# Heat capacity of molecules with two energy levels

Model gas molecules have two electronic levels separated by energy $D$. The upper level has $r$ times as many states as the lower. Panel (a) shows the calculated fraction $p$ of molecules in the upper level at temperature $T$; panel (b) shows the electronic heat capacity $C$ per mole. Here $k$ is Boltzmann's constant and $R$ the gas constant.

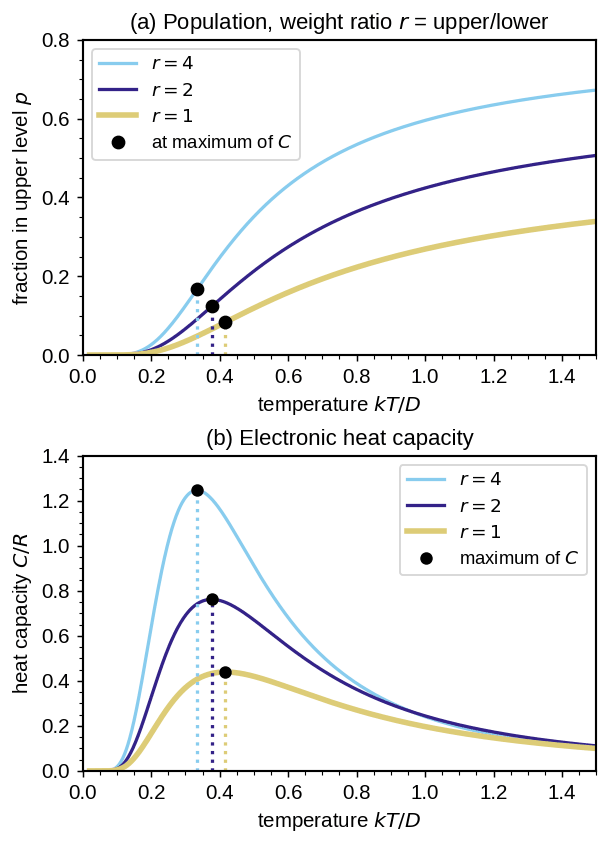

**1. Is half the gas excited when the yellow heat capacity peaks?**

No. The yellow curve's dot in (a) is at $p\approx0.08$, about one molecule in twelve. Electronic energy is proportional to $p$, so $C$ peaks where $p$ climbs most steeply.

**2. What is the area under the light blue curve in (b), without counting squares?**

About 0.67. With these axes, $C/R$ is exactly the slope of $p$, so the area is the total rise of the light blue curve in (a).

**3. Why does light blue fall below dark blue in (b) near $kT/D=0.96$?**

At equal temperature, $C$ is proportional to $p(1-p)$, which is largest at $p=0.5$. At the crossing, (a) gives about 0.59 and 0.41: equally far from one half. With further heating, dark blue approaches one half while light blue moves away.